\section*{First failure on a board of two-joint chip resistors}

\subsection*{Problem and premises}

A model board carries 4 chip resistors at corner sites and 12 at inner sites. Each resistor stands on two solder joints, so there are $n_c=8$ corner joints and $n_i=24$ inner joints, $n=32$ in all. The board fails when its first joint fails. For temperature cycles of range $\Delta T=100$~K, find the distribution of board life, the life to a failure probability of $p=1\,\%$, and the failure probability after 1000 cycles. The first solution below is wrong; the mended one follows it.

All numerical results belong to the model defined by three premises.

\begin{enumerate}
\item The joint lives, counted in cycles and treated as continuous, are independent. Joint $j$ survives $N\ge 0$ cycles with the two-parameter Weibull probability
\begin{equation}
S_j(N)=\exp\left[-(N/H_j)^b\right], \tag{1}
\end{equation}
where $H_j$ is its scale. All joints share the assumed shape $b=3$.

\item The two joints of a resistor take up the whole mismatch between board and resistor as uniform shear, in equal parts. Let $e$ be the range of the board's surface strain minus the resistor's strain, $2\ell$ the distance between the joint centres and $h$ the joint height. Each joint is displaced through $\ell e$, so its engineering shear strain range is
\begin{equation}
\gamma=\frac{\ell e}{h}. \tag{2}
\end{equation}
We assume $\ell=1$~mm and $h=0.1$~mm. At an inner site $e=\Delta\alpha\,\Delta T$, with an assumed difference of expansion coefficients $\Delta\alpha=1.0 \times 10^{-5}\ \mathrm{K^{-1}}$. At a corner site the board's mounting adds, in phase, an assumed strain range $e_m=0.1\,\%$.

\item The scale follows a power law of Coffin--Manson form,
\begin{equation}
H=H_0\left(\frac{\gamma_0}{\gamma}\right)^m, \tag{3}
\end{equation}
with the assumed values $H_0=1000$ cycles, $\gamma_0=4\,\%$ and $m=2$.
\end{enumerate}

A hypothetical test record is supplied as a check: of $M=40$ independent boards run to first failure, 38 failed at a corner joint.

For a Weibull law of scale $H$, the failure probability is $F=1-S$. Solving $F(N_p)=p$ and integrating $S$ over $N$ give the quantile and the mean life:
\begin{equation}
N_p=H\left[-\ln(1-p)\right]^{1/b},\qquad \bar N=H\,\Gamma(1+1/b). \tag{4}
\end{equation}

\subsection*{Wrong attempt}

\textbf{This attempt is wrong: it counts the lightly loaded inner joints as equal to the corner joints.}

At a corner site, (2) and (3) give
\begin{equation}
\gamma_c=\frac{\ell(\Delta\alpha\,\Delta T+e_m)}{h}=2\,\%,\qquad H_c=4000\ \text{cycles}. \tag{W1}
\end{equation}
The attempt argues that all joints have the same solder, size and temperature cycle, and sets
\begin{equation}
H_j=H_c\quad\text{for } j=1,\dots,n\qquad\text{(wrong)}. \tag{W2}
\end{equation}
The board survives if every joint survives, so independence gives
\begin{equation}
S_W(N)=\exp\left[-n\left(\frac{N}{H_c}\right)^b\right]=\exp\left[-\left(\frac{N}{H_c\,n^{-1/b}}\right)^b\right]. \tag{W3}
\end{equation}
This is a Weibull law of shape $b$ and scale
\begin{equation}
H_W=H_c\,n^{-1/b}=1260\ \text{cycles}\qquad\text{(wrong)}. \tag{W4}
\end{equation}
The attempt therefore reports the wrong values $N_p=272$ cycles and $F=39.3\,\%$ after 1000 cycles.

\subsection*{The symptom}

The load on the inner joints appears nowhere in (W4). Let that load tend to zero while the corner load is held fixed. By (3) the inner scale tends to infinity, and by (1) each inner joint survives any finite $N$ with probability tending to one. What remains is an array of $n_c$ equal joints, whose scale is
\begin{equation}
H_c\,n_c^{-1/b}=2000\ \text{cycles}. \tag{5}
\end{equation}
The attempt still returns 1260 cycles. It lets joints that cannot fail shorten the life of the board.

The failure sites expose the same fault. If all $n$ joints were equal and independent, each would be the first to fail with probability $1/n$, and the first failure would lie at a corner with probability $q=n_c/n=0.250$. The number of corner failures among $M$ boards is binomial, with mean $Mq$ and standard deviation $\sqrt{Mq(1-q)}$. The attempt thus predicts 10.0 corner failures with a standard deviation of 2.7. The recorded count of 38 lies 10.2 standard deviations above that mean.

\subsection*{The faulty line}

The fault is in (W2). Equal solder and equal geometry give the joints the same law (3), but the scale in that law depends on the strain range. At an inner site,
\begin{equation}
\gamma_i=\frac{\ell\,\Delta\alpha\,\Delta T}{h}=1\,\%,\qquad H_i=16000\ \text{cycles}, \tag{6}
\end{equation}
which is 4.0 times the corner scale. Line (W1) is correct, and (W3) and (W4) follow correctly from (W2). They carry its false premise into the answer.

\subsection*{Mended derivation}

Keep a separate scale for each joint. Independence and the common shape give the survival probability of the array,
\begin{equation}
S_A(N)=\prod_{j=1}^{n}\exp\left[-\left(\frac{N}{H_j}\right)^b\right]=\exp\left[-N^b\sum_{j=1}^{n}H_j^{-b}\right]. \tag{7}
\end{equation}
First failure is therefore Weibull with the same shape $b$ and the scale
\begin{equation}
H_A=\left(\sum_{j=1}^{n}H_j^{-b}\right)^{-1/b}. \tag{8}
\end{equation}
Since (W3) and (7) have the same shape, a check of the Weibull slope cannot reveal the slip.

For $n$ independent, equally loaded joints of scale $H$, the sum in (8) is $nH^{-b}$, and the size scaling follows:
\begin{equation}
H_A=H\,n^{-1/b}. \tag{9}
\end{equation}
The two joints of one resistor meet this condition by the second premise. A single resistor thus has $2^{-1/b}=0.794$ times the scale of one of its joints: 3175 cycles at a corner site and 12699 cycles at an inner site. The slip amounts to giving every resistor the first of these values.

For the whole board the sum has two groups of terms, $n_cH_c^{-b}+n_iH_i^{-b}$. Taking out the factor $H_c^{-b}$ and using (3) gives
\begin{equation}
H_A=H_c\,n_{\mathrm{eff}}^{-1/b},\qquad n_{\mathrm{eff}}=n_c+w\,n_i,\qquad w=\left(\frac{H_c}{H_i}\right)^b=\left(\frac{\gamma_i}{\gamma_c}\right)^{mb}. \tag{10}
\end{equation}
Each inner joint counts as $w=0.0156$ of a corner joint, so $n_{\mathrm{eff}}=8.375$. The correct answer is a Weibull law of shape $b=3$ with
\begin{equation}
H_A=1970\ \text{cycles},\qquad N_p=425\ \text{cycles}, \tag{11}
\end{equation}
and a failure probability of $12.3\,\%$ after 1000 cycles.

Both symptoms are now removed. As $\gamma_i\to0$, the weight $w$ tends to zero and (10) tends to (5). The probability that joint $j$ fails first is its failure density $-dS_j/dN$, multiplied by the survival probability of all the other joints and integrated over life:
\begin{equation}
P_j=\int_0^\infty \frac{bN^{b-1}}{H_j^{b}}\exp\left[-\left(\frac{N}{H_A}\right)^b\right]dN=\left(\frac{H_A}{H_j}\right)^b. \tag{12}
\end{equation}
The last step uses the substitution $t=(N/H_A)^b$. Summing over the corner joints gives $q=n_c/n_{\mathrm{eff}}=0.955$. The expected number of corner failures is 38.2 with a standard deviation of 1.3, so the recorded 38 lies within one standard deviation of it.

\subsection*{Size of the error}

Dividing (W4) by (10) gives
\begin{equation}
\frac{H_W}{H_A}=\left(\frac{n_{\mathrm{eff}}}{n}\right)^{1/b}=0.640. \tag{13}
\end{equation}
By (4), every quantile and the mean are proportional to the scale, so the attempt understates each of them by $36.0\,\%$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Number of joints counted & 32 & 8.375 \\
Scale (cycles) & 1260 & 1970 \\
Mean life (cycles) & 1125 & 1759 \\
Life to $1\,\%$ failure (cycles) & 272 & 425 \\
Failed after 1000 cycles (\%) & 39.3 & 12.3 \\
First failures at a corner (\%) & 25 & 95.5 \\
\hline
\end{tabular}
\end{center}

The two failure probabilities are related by
\begin{equation}
1-F_W=(1-F_A)^{n/n_{\mathrm{eff}}}. \tag{14}
\end{equation}
The attempt overstates the failure probability by a factor of 3.21 after 1000 cycles, and this factor tends to $n/n_{\mathrm{eff}}=3.82$ as $N\to0$.

The sign of the error follows from the premises. For $0<\gamma_i<\gamma_c$ and positive $m$ and $b$, the weight satisfies $0<w<1$. Hence $n_c<n_{\mathrm{eff}}<n$, and
\begin{equation}
H_c\,n^{-1/b}<H_A<H_c\,n_c^{-1/b}. \tag{15}
\end{equation}
Counting the inner joints in full gives the lower bound, and leaving them out gives the upper bound. On this board the lower bound is $36.0\,\%$ below the correct scale, while the upper bound is $1.5\,\%$ above it.

A plateau keeps $H_A$ close to the upper bound until the inner strain range reaches about half the corner value, because the weight is $w=(\gamma_i/\gamma_c)^{mb}$ with $mb=6$. The figure shows the scale (10) against $\gamma_i/\gamma_c$, with $\gamma_c=2\,\%$, $n_c=8$ and $n_i=24$ held fixed; this board lies at $\gamma_i/\gamma_c=0.50$. The curve falls to the attempt's 1260 cycles only at $\gamma_i=\gamma_c$, where all joints are equally loaded and (W2) holds.

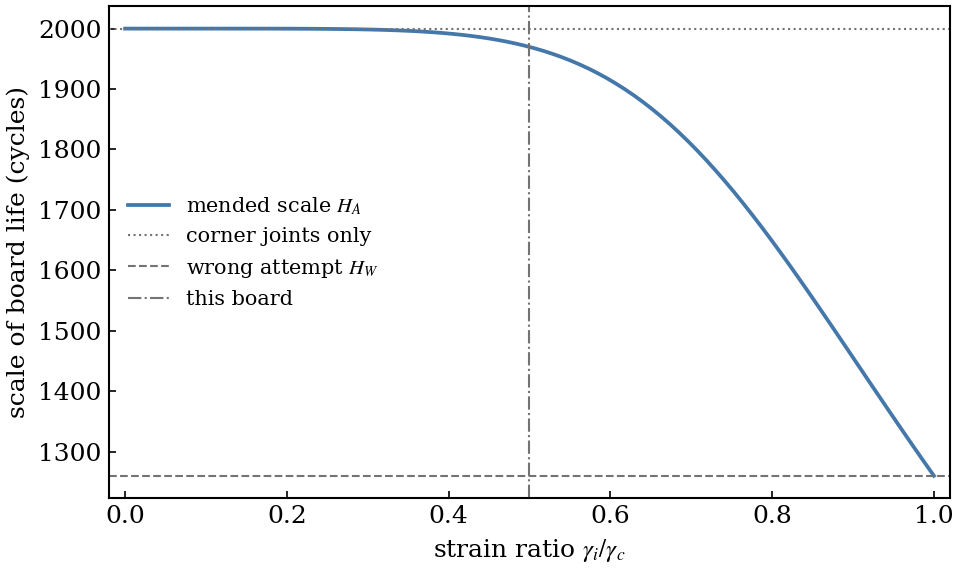

